# Penetration excess caused by unmixed temperature

Two combustion chambers can have the same mean temperature and the same residence time, yet let different amounts of SF₆ through. If the gas in one of them crosses the hot zone as parcels of unequal temperature, the cooler parcels release more SF₆ and the hotter ones release less. This derivation finds the net effect for a small temperature spread.

## Premises and notation

The **penetration** $p$ is the fraction of the entering SF₆ that leaves the hot zone unconverted. The destruction efficiency is $1-p$. The model rests on five premises:

1. Each parcel spends the same time $t$ in the hot zone.
2. Parcels exchange neither heat nor SF₆, and each keeps its own temperature $T$ throughout that time.
3. SF₆ is consumed irreversibly in a first-order reaction with the Arrhenius rate constant
$$k(T)=A\,e^{-E/(RT)},\qquad T>0,$$
where $A$ and $E$ are positive constants and $R$ is the gas constant.
4. Weighted by the amount of SF₆ carried in, the parcel temperatures are $T=T_0+\theta$, where $\theta$ is Gaussian with mean zero and standard deviation $s_T$.
5. The spread $s_T$ is small, and the average is expanded through order $s_T^2$ at fixed $T_0$, $E$, $A$ and $t$.

A Gaussian has a tail that reaches $T\le 0$. To define the average there, set $k(T)=0$ for $T\le0$.

Angle brackets denote the average over parcels. Three dimensionless groups are needed:

$$\mathrm{Da}=k(T_0)\,t,\qquad \gamma=\frac{E}{RT_0},\qquad s=\frac{E\,s_T}{RT_0^2}=\gamma\,\frac{s_T}{T_0}.$$

The Damköhler number $\mathrm{Da}$ is evaluated at the mean temperature. The group $s$ is the standard deviation of $\ln k$ when $\ln k$ is linearised about $T_0$.

## Step 1: penetration of one parcel

Let $n$ be the amount of SF₆ in a parcel. By premises 2 and 3,

$$\frac{dn}{dt'}=-k(T)\,n,$$

where $t'$ is the time since entry. Since $T$ is constant within the parcel, so is $k$. Integration from $0$ to $t$ gives

$$p(T)=\frac{n(t)}{n(0)}=e^{-D(T)},\qquad D(T)=k(T)\,t.$$

At the mean temperature $D(T_0)=\mathrm{Da}$, so a uniform chamber at $T_0$ has the penetration $e^{-\mathrm{Da}}$.

## Step 2: average over a small spread

Taylor's theorem about $T_0$ gives

$$p(T_0+\theta)=p(T_0)+p'(T_0)\,\theta+\tfrac12p''(T_0)\,\theta^2+\tfrac16p'''(T_0)\,\theta^3+r(\theta),$$

with $|r(\theta)|\le M\theta^4/24$ if $|p''''|$ is bounded by a constant $M$.

Such a bound exists. For $T>0$, every derivative of $k$ is a polynomial in $1/T$ times $e^{-E/(RT)}$, which tends to zero as $T\to0^+$. The extension by $k=0$ is therefore smooth. As $T\to\infty$, $k$ tends to $A$ and its derivatives tend to zero. Each term of $p''''$ contains at least one derivative of $k$, so $p''''$ is continuous and tends to zero as $T\to\infty$. It vanishes for $T\le0$. Hence it is bounded.

The Gaussian moments are

$$\langle\theta\rangle=0,\qquad\langle\theta^2\rangle=s_T^2,\qquad\langle\theta^3\rangle=0,\qquad\langle\theta^4\rangle=3s_T^4.$$

The odd terms drop out, and the remainder contributes at most $Ms_T^4/8$. Therefore

$$\langle p\rangle=p(T_0)+\tfrac12\,p''(T_0)\,s_T^2+O(s_T^4).$$

The sign of the effect at order $s_T^2$ is the sign of the curvature of $p(T)$, not that of $k(T)$.

## Step 3: curvature of the penetration

Differentiate $D=At\,e^{-E/(RT)}$ once:

$$D'=D\,\frac{E}{RT^2}.$$

The second derivative acts on both factors:

$$D''=D'\,\frac{E}{RT^2}-D\,\frac{2E}{RT^3}
=D\left[\left(\frac{E}{RT^2}\right)^2-\frac{2E}{RT^3}\right].$$

At $T_0$, where $E/(RT_0^2)=\gamma/T_0$, these become

$$D'(T_0)=\mathrm{Da}\,\frac{\gamma}{T_0},\qquad
D''(T_0)=\mathrm{Da}\,\frac{\gamma^2}{T_0^2}\left(1-\frac{2}{\gamma}\right).$$

For the penetration, $p'=-D'e^{-D}$, and a second differentiation gives

$$p''=\left[(D')^2-D''\right]e^{-D}.$$

Insert the two derivatives:

$$p''(T_0)=e^{-\mathrm{Da}}\,\frac{\gamma^2}{T_0^2}
\left[\mathrm{Da}^2-\mathrm{Da}\left(1-\frac{2}{\gamma}\right)\right].$$

## Step 4: the result

Multiply by $s_T^2/2$ and use $\gamma^2s_T^2/T_0^2=s^2$:

$$\boxed{\langle p\rangle=e^{-\mathrm{Da}}\left\{1+\frac{s^2}{2}\left[\mathrm{Da}^2-\mathrm{Da}\left(1-\frac{2}{\gamma}\right)\right]\right\}+O(s_T^4)}$$

The **relative penetration excess** over a uniform chamber at $T_0$ is, to this order,

$$\varepsilon=\frac{\langle p\rangle}{e^{-\mathrm{Da}}}-1
=\frac{s^2}{2}\,\mathrm{Da}\left(\mathrm{Da}-1+\frac{2}{\gamma}\right).$$

The term $2/\gamma$ comes from the curvature of $1/T$ in the Arrhenius exponent. It is of the same order in $s_T$ as the other terms, so it belongs in the result.

## Step 5: mean rate against unequal conversion

The expression for $D''(T_0)$ shows that the Arrhenius rate is convex at $T_0$ when $\gamma>2$. The spread then raises the mean rate. Averaging $D$ in the same way as $p$ gives

$$\langle D\rangle=\mathrm{Da}\left[1+\frac{s^2}{2}\left(1-\frac2\gamma\right)\right]+O(s_T^4).$$

The spread also makes $D$ differ between parcels. To leading order its variance is

$$\operatorname{Var}D=[D'(T_0)]^2s_T^2=\mathrm{Da}^2s^2.$$

The boxed result can be written with these two quantities:

$$\langle p\rangle=e^{-\langle D\rangle}\left(1+\tfrac12\operatorname{Var}D\right)+O(s_T^4).$$

Expanding $e^{-\langle D\rangle}$ through order $s^2$ recovers the box. The two contributions to $\varepsilon$ are thus:

- **Higher mean rate:** $-\tfrac12\mathrm{Da}(1-2/\gamma)s^2$, which lowers the penetration when $\gamma>2$.
- **Unequal conversion:** $+\tfrac12\mathrm{Da}^2s^2$, which raises it.

The first is linear in $\mathrm{Da}$ and the second is quadratic. For a sufficiently small nonzero spread, poor thermal mixing therefore raises the penetration when

$$\mathrm{Da}>1-\frac{2}{\gamma}.$$

Since $\gamma$ is positive, $\mathrm{Da}\ge1$ is sufficient for this. If $\gamma>2$, a chamber with $\mathrm{Da}$ below the threshold has a lower penetration with the spread than without it. If $\gamma\le2$, the threshold is not positive, and the spread raises the penetration at every positive $\mathrm{Da}$.

Above the threshold, $\varepsilon$ increases with $\mathrm{Da}$ at fixed $s$ and $\gamma$. A longer residence time lowers $e^{-\mathrm{Da}}$, but it also makes the relative excess larger.

## Numerical illustration: SF₆ in a combustion chamber

The mean temperature is $T_0=$ 1500 K and the standard deviation is $s_T=$ 20 K. The model takes an assumed effective activation energy $E=$ 200 kJ/mol and an assumed uniform-temperature penetration $e^{-\mathrm{Da}}=$ 0.01. The results below belong to this model.

The dimensionless groups follow from their definitions:

| Quantity | Value |
|---|---:|
| $\mathrm{Da}=-\ln(e^{-\mathrm{Da}})$ | 4.605 |
| $\gamma=E/(RT_0)$ | 16.04 |
| $s=\gamma s_T/T_0$ | 0.2138 |
| Threshold $1-2/\gamma$ | 0.875 |

The Damköhler number lies above the threshold, so the spread raises the penetration. The two contributions are:

| Contribution to $\varepsilon$ | Value |
|---|---:|
| Higher mean rate | −0.0921 |
| Unequal conversion | 0.485 |
| Sum | 0.393 |

The mean penetration is therefore

$\langle p\rangle=e^{-\mathrm{Da}}(1+\varepsilon)=$ 0.0139.

The destruction efficiency falls from 99.00 % in the uniform chamber to 98.61 % in the unmixed one.

Unequal conversion is set against the higher mean rate, together with their sum $\varepsilon$ to second order, as $\mathrm{Da}$ varies at fixed $s=$ 0.2138 and $\gamma=$ 16.04. The quadratic gain overtakes the linear loss at $\mathrm{Da}=$ 0.875, where the sum changes from negative to positive.

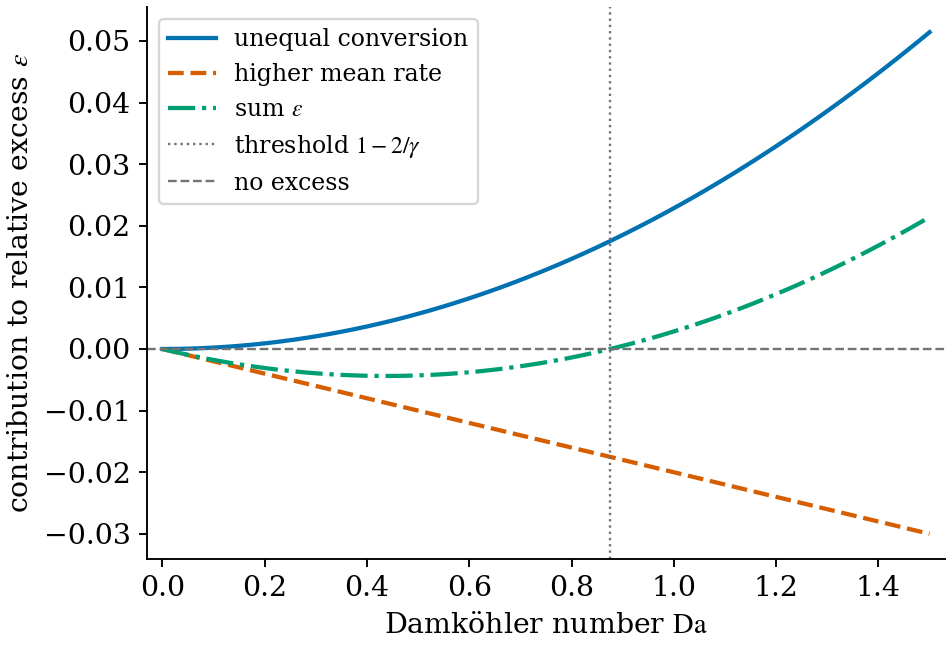

To check the expansion at this finite spread, write $\theta=s_Tz$ and integrate the unexpanded penetration numerically over eight standard deviations on each side:

$$\int_{-8}^{8}\exp\!\left[-\mathrm{Da}\,\exp\!\left(\gamma-\frac{\gamma}{1+s_Tz/T_0}\right)\right]\frac{e^{-z^2/2}}{\sqrt{2\pi}}\,dz.$$

Since $0\le p\le1$, the omitted tails add at most their own probability, 1.2 × 10⁻¹⁵. The integral is 0.0140, and the second-order result agrees with it to within one percent.